# Overlayer matrix, LEED pattern and domain count

**Premises.** A substrate surface has the primitive translations $\mathbf a_1,\mathbf a_2$. An ordered adsorbate layer lies on it, and the combined surface (substrate plus adsorbates) has the primitive translations $\mathbf b_1,\mathbf b_2$. Every translation of the combined surface must also leave the substrate unchanged, so

$$\mathbf b_i=\sum_j M_{ij}\,\mathbf a_j,\qquad M_{ij}\ \text{integer},\quad \det M\neq 0 .$$

**Conventions.** Basis vectors are stacked as rows: $A$ has rows $\mathbf a_1,\mathbf a_2$, and $B$ has rows $\mathbf b_1,\mathbf b_2$, so $B=MA$. Reciprocal vectors obey $\mathbf a_i\cdot\mathbf a_j^*=2\pi\delta_{ij}$. A beam $(h,k)$ has the surface wave vector $\mathbf g=h\mathbf a_1^*+k\mathbf a_2^*$, with indices that refer to the substrate and may be fractions.

Two practice structures on a square substrate accompany the derivation, each with one adsorbate per cell:

$$M_{p(2\times1)}=\begin{pmatrix}2&0\\0&1\end{pmatrix},\qquad M_{\sqrt5}=\begin{pmatrix}2&1\\-1&2\end{pmatrix}.$$

## Problem 1: The reciprocal basis

Express $\mathbf b_1^*,\mathbf b_2^*$ through $\mathbf a_1^*,\mathbf a_2^*$.

**Predict first.** Doubling $\mathbf b_1$ along $\mathbf a_1$ should do what to $\mathbf b_1^*$? Decide whether $M$, its inverse or a transpose must appear before reading on.

**Solution.** With reciprocal vectors as rows of $A^*$, the convention reads $A(A^*)^T=2\pi\,\mathbb 1$. Hence $A^*=2\pi(A^{-1})^T$, and likewise $B^*=2\pi(B^{-1})^T$. Insert $B=MA$:

$$B^*=2\pi\left(A^{-1}M^{-1}\right)^T=(M^{-1})^T\,2\pi(A^{-1})^T=(M^{-1})^TA^* .$$

For the practice structures,

$$(M^{-1})^T_{p(2\times1)}=\begin{pmatrix}\tfrac12&0\\0&1\end{pmatrix},\qquad (M^{-1})^T_{\sqrt5}=\frac15\begin{pmatrix}2&1\\-1&2\end{pmatrix}.$$

The doubled direction gives a halved reciprocal vector. Each row lists the substrate indices of one basic beam: $(\tfrac12,0)$ for $p(2\times1)$, and $(\tfrac25,\tfrac15)$ for the second structure.

## Problem 2: Area, coverage and shifted copies

Find the cell area ratio, the coverage for $n$ adsorbates per overlayer cell, and the number of substrate translations that are distinct modulo overlayer translations.

**Predict first.** All three answers contain the same integer. Which property of $M$ supplies it?

**Solution.** The area of a cell is the absolute determinant of its basis matrix. From $B=MA$,

$$\frac{|\det B|}{|\det A|}=|\det M| .$$

One overlayer cell therefore covers the area of $|\det M|$ substrate cells. With coverage $\Theta$ defined as adsorbates per substrate surface cell,

$$\Theta=\frac{n}{|\det M|}.$$

Now take the overlayer parallelogram with two of its edges included and the opposite two excluded. Its translates tile the plane without overlap, and each holds the same number $N$ of substrate lattice points. The density of points requires $N/|\det B|=1/|\det A|$, so $N=|\det M|$.

Every substrate translation can be brought into this parallelogram by exactly one overlayer translation. The $N$ points thus represent the distinct classes. If $T_G$ and $T_H$ denote the translation groups of the substrate and of the combined surface, the index is

$$|T_G:T_H|=|\det M| .$$

For $M_{\sqrt5}$ the points are $(0,0),(0,1),(0,2),(1,1),(1,2)$ in units of $\mathbf a_1,\mathbf a_2$. There are five, as the determinant requires.

## Problem 3: The beams of one domain

How many LEED beam positions does one domain allow per substrate reciprocal cell?

**Predict first.** The real-space cell grows by $|\det M|$. What happens to the reciprocal cell, and what does that do to the density of beams?

**Solution.** A surface with translations $\mathbf b_i$ changes the surface-parallel wave vector of an electron by a vector of its reciprocal lattice:

$$\mathbf g=m_1\mathbf b_1^*+m_2\mathbf b_2^*,\qquad (h,k)=(m_1,m_2)\,(M^{-1})^T,$$

with integers $m_1,m_2$. Inverting Problem 1 gives $A^*=M^TB^*$. Since $M^T$ is an integer matrix, all substrate beams belong to this set. The reciprocal cell shrinks by $|\det M|$, so there are $|\det M|$ positions per substrate reciprocal cell: one integer-order position and $|\det M|-1$ fractional ones.

For $p(2\times1)$ the fractional position is $(\tfrac12,0)$. For $M_{\sqrt5}$, multiples of $(\tfrac25,\tfrac15)$, reduced by integers, give

$$(\tfrac25,\tfrac15),\quad(\tfrac45,\tfrac25),\quad(\tfrac15,\tfrac35),\quad(\tfrac35,\tfrac45).$$

These are allowed positions. Their intensities depend on the atoms within the cell.

## Problem 4: Counting the domains

Let $G$ be the plane group of the clean substrate, with point group $P_G$. Let $H$ contain those operations of $G$ that also leave the adsorbate layer unchanged, with point group $P_H$. Count the different layers that $G$ produces from one layer.

**Predict first.** Should $P_H$ include a mirror of the adsorbate lattice that is no mirror of the substrate? Answer from the definition of $H$.

**Solution.** Two operations $g_1,g_2$ of $G$ produce the same layer when $g_1^{-1}g_2$ belongs to $H$. The different layers therefore correspond to the cosets of $H$ in $G$, and their number is the index $|G:H|$.

Split this index in two steps through the group $HT_G$, which joins all substrate translations to $H$:

$$|G:H|=|G:HT_G|\;|HT_G:H| .$$

- In the first factor, translations are divided out of both groups. What remains is $|P_G|/|P_H|$, the number of orientational domains.
- In the second factor, $H$ and $T_G$ share the translations $T_H$. The factor is $|T_G:T_H|=|\det M|$, the number of translational domains per orientation.

Thus

$$N_{\text{dom}}=\frac{|P_G|}{|P_H|}\,|\det M| .$$

A mirror of the adsorbate lattice alone does not count, because $H$ is a subgroup of $G$.

**Practice.** Let $G$ be the full symmetry group of the square lattice, so $|P_G|=8$, and let the adsorbate be a single atom on a site with the full point symmetry $P_G$. A point operation about that site leaves this atom unchanged, so it belongs to $P_H$ when it maps the overlayer lattice onto itself.

For $p(2\times1)$, the identity, the half turn and the mirrors along the two axes survive. Quarter turns and diagonal mirrors exchange the doubled and undoubled directions. So $|P_H|=4$ and $N_{\text{dom}}=2\cdot2=4$.

For $M_{\sqrt5}$, a vector $i\mathbf a_1+j\mathbf a_2$ belongs to the overlayer lattice when $i-2j$ is a multiple of 5. A quarter turn sends $\mathbf b_1$ to $\mathbf b_2$ and $\mathbf b_2$ to $-\mathbf b_1$, so all four rotations survive. The mirror $j\to-j$ sends $(2,1)$ to $(2,-1)$, for which $i-2j=4$, so it fails. Every other substrate mirror is this one combined with a surviving rotation, so it fails too. Hence $|P_H|=4$ and $N_{\text{dom}}=2\cdot5=10$. The overlayer lattice is itself square and has four mirror directions, but none coincides with a substrate mirror.

## Problem 5: What several domains do to the pattern

The surface now carries all domains, each large enough to have its own sharp beams. Which domains add new beam positions?

**Predict first.** One kind of domain rotates or reflects the reciprocal lattice. What does the other kind do to it?

**Solution.** An orientational domain obtained by a point operation has the reciprocal lattice transformed by the same operation. The pattern contains the union of these lattices:

- $p(2\times1)$: the positions $(\tfrac12,0)$ and $(0,\tfrac12)$ appear, but $(\tfrac12,\tfrac12)$ does not.
- $M_{\sqrt5}$: the mirror domain adds four fractional positions to the first four, which makes eight per substrate reciprocal cell.

A translational domain is the whole combined surface displaced by a substrate translation $\mathbf t$. Its amplitude in beam $\mathbf g$ acquires the factor

$$e^{-i\mathbf g\cdot\mathbf t}.$$

The modulus of this factor is 1, so the positions and the intensity of a separate domain stay the same. The factor matters when waves from two such domains interfere.

## Problem 6: $c(2\times2)$ Cl on Cu(100)

Apply the result to this surface. The model is an unreconstructed fcc (100) surface with one Cl atom per primitive overlayer cell, assumed to sit in the fourfold hollow. The square substrate mesh has an assumed side $a=$ 0.25 nm. Electrons arrive along the surface normal with a vacuum kinetic energy of 100 eV.

**Predict first.** The label $c(2\times2)$ names a centred square with edges $2\mathbf a_1$ and $2\mathbf a_2$. Is the determinant to use 4 or 2?

**Solution, step 1: matrix and coverage.** The centre of the square is also an overlayer lattice point, so $\mathbf a_1+\mathbf a_2$ is a translation. A primitive choice is

$$M=\begin{pmatrix}1&1\\-1&1\end{pmatrix},\qquad \det M=2,\qquad \Theta=\frac12 .$$

The areal density of Cl in the model is $\Theta/a^2=$ 8.00 × 10¹⁴ cm⁻².

The centred cell gives the same coverage, because it holds two adsorbates on four substrate cells. It is not primitive, however, so its determinant must not be used to count beams or domains.

**Step 2: beam positions.** Problem 1 gives

$$(M^{-1})^T=\frac12\begin{pmatrix}1&1\\-1&1\end{pmatrix},\qquad \mathbf b_1^*=\tfrac12(\mathbf a_1^*+\mathbf a_2^*),\quad \mathbf b_2^*=\tfrac12(-\mathbf a_1^*+\mathbf a_2^*).$$

There are two positions per substrate reciprocal cell: the integer-order one and $(\tfrac12,\tfrac12)$.

**Pause.** What forbids $(\tfrac12,0)$, which the centred cell seems to allow? Displace the surface by its own translation $\mathbf a_1+\mathbf a_2$. The amplitude must stay the same, yet at $(\tfrac12,0)$ it is multiplied by $e^{-i\pi}=-1$. It therefore vanishes.

**Step 3: beam angles.** The electron wave number is $K=\sqrt{2m_eE}/\hbar$ in the nonrelativistic relation. The incident wave has no surface-parallel component, so a beam leaves at the angle $\theta$ from the normal with

$$\sin\theta=\frac{|\mathbf g|}{K}=\frac{2\pi\hbar}{a\sqrt{2m_eE}}\sqrt{h^2+k^2}.$$

| Beam | Angle from the normal in the model |
|---|---|
| $(\tfrac12,\tfrac12)$ | 20.3° |
| $(1,0)$ | 29.4° |

The half-order beam lies closer to the normal. It begins to leave the surface when $\sin\theta=1$, at the energy

$$E_{\min}=\frac{\hbar^2|\mathbf g|^2}{2m_e}=\frac{\pi^2\hbar^2}{m_ea^2},$$

which is 12.0 eV for the assumed mesh.

**Step 4: domains.** The plane group $G$ of the clean surface is the full symmetry group of the square lattice, and the hollow has the full point symmetry $P_G$. Rotations and mirrors about an occupied hollow preserve the parity of $i+j$, which distinguishes occupied from empty hollows. All eight point operations survive:

$$\frac{|P_G|}{|P_H|}=\frac88=1,\qquad N_{\text{dom}}=1\cdot2=2 .$$

The two domains occupy complementary sets of hollows and differ by the shift $\mathbf a_1$.

**Pause.** How do waves from these two domains combine in the half-order beam?

For $(\tfrac12,\tfrac12)$ the shift gives $e^{-i\mathbf g\cdot\mathbf a_1}=e^{-i\pi}=-1$. Let a fraction $f$ of a coherently illuminated area belong to one domain and $1-f$ to the other. Treat the adsorbates as equal single scatterers and add no contribution from domain walls. Relative to a single domain filling the area, the intensity at the exact beam position is

$$\frac{I}{I_0}=\left[f-(1-f)\right]^2=(2f-1)^2 .$$

For $f=$ 0.75 this ratio is 0.250. At $f=\tfrac12$ it is zero. In integer-order beams the shift factor is $+1$, and the two contributions add.

Step 4 is plotted here as the ratio $I/I_0$ against the domain fraction $f$, for equal single scatterers and no contribution from domain walls. The half-order beam has its full intensity only when one domain fills the area, and it vanishes at $f=\tfrac12$. The integer-order beams keep the single-domain intensity at every $f$.

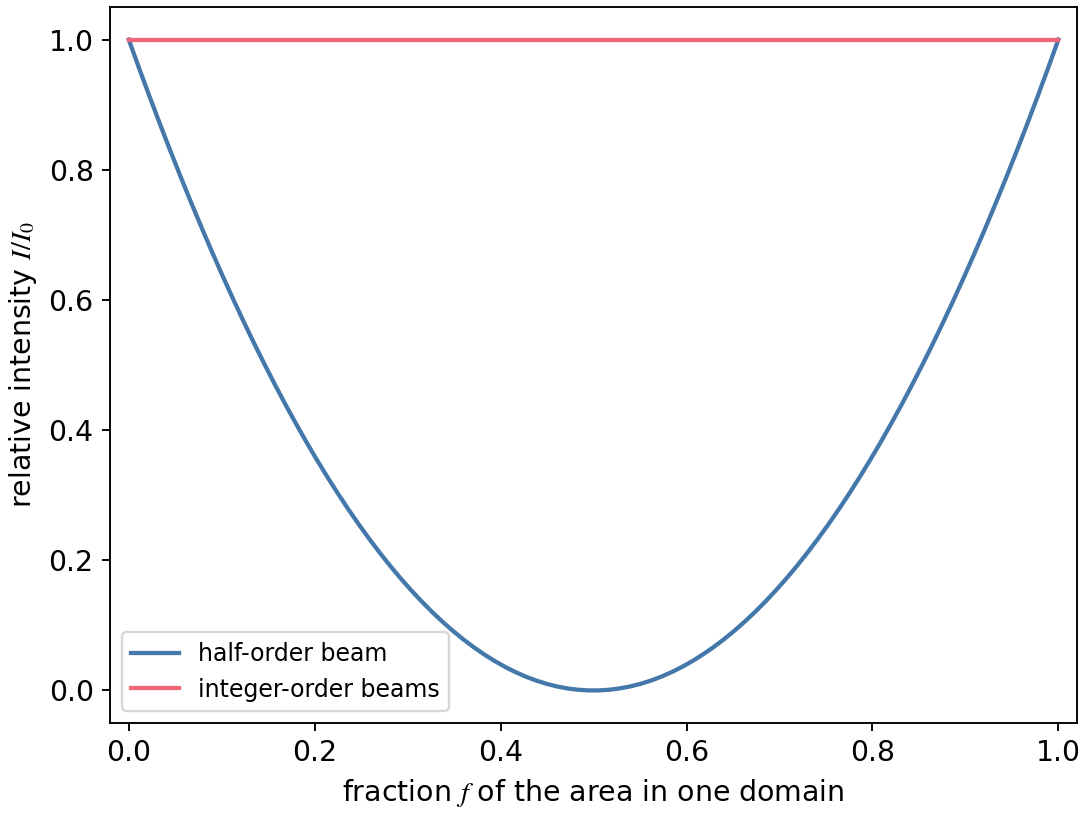

**Step 5: test the role of the site.** Suppose each Cl atom is displaced from its hollow by $\delta\,\mathbf a_1$, with $0<\delta<\tfrac12$ and the same displacement for all. What changes?

The translations stay the same, so $M$, the coverage and the allowed beam positions stay the same. Of the eight point operations, the identity and the mirror that keeps $\mathbf a_1$ fixed preserve the displacement. Now $|P_H|=2$, and

$$N_{\text{dom}}=\frac82\cdot2=8 .$$

The four orientations share the same reciprocal lattice, so their beam positions coincide. Beam positions alone therefore fix neither $P_H$ nor the domain count. For Cl in the hollow, the model gives half coverage, half-order beams at $(\tfrac12,\tfrac12)$ and two translational domains of a single orientation.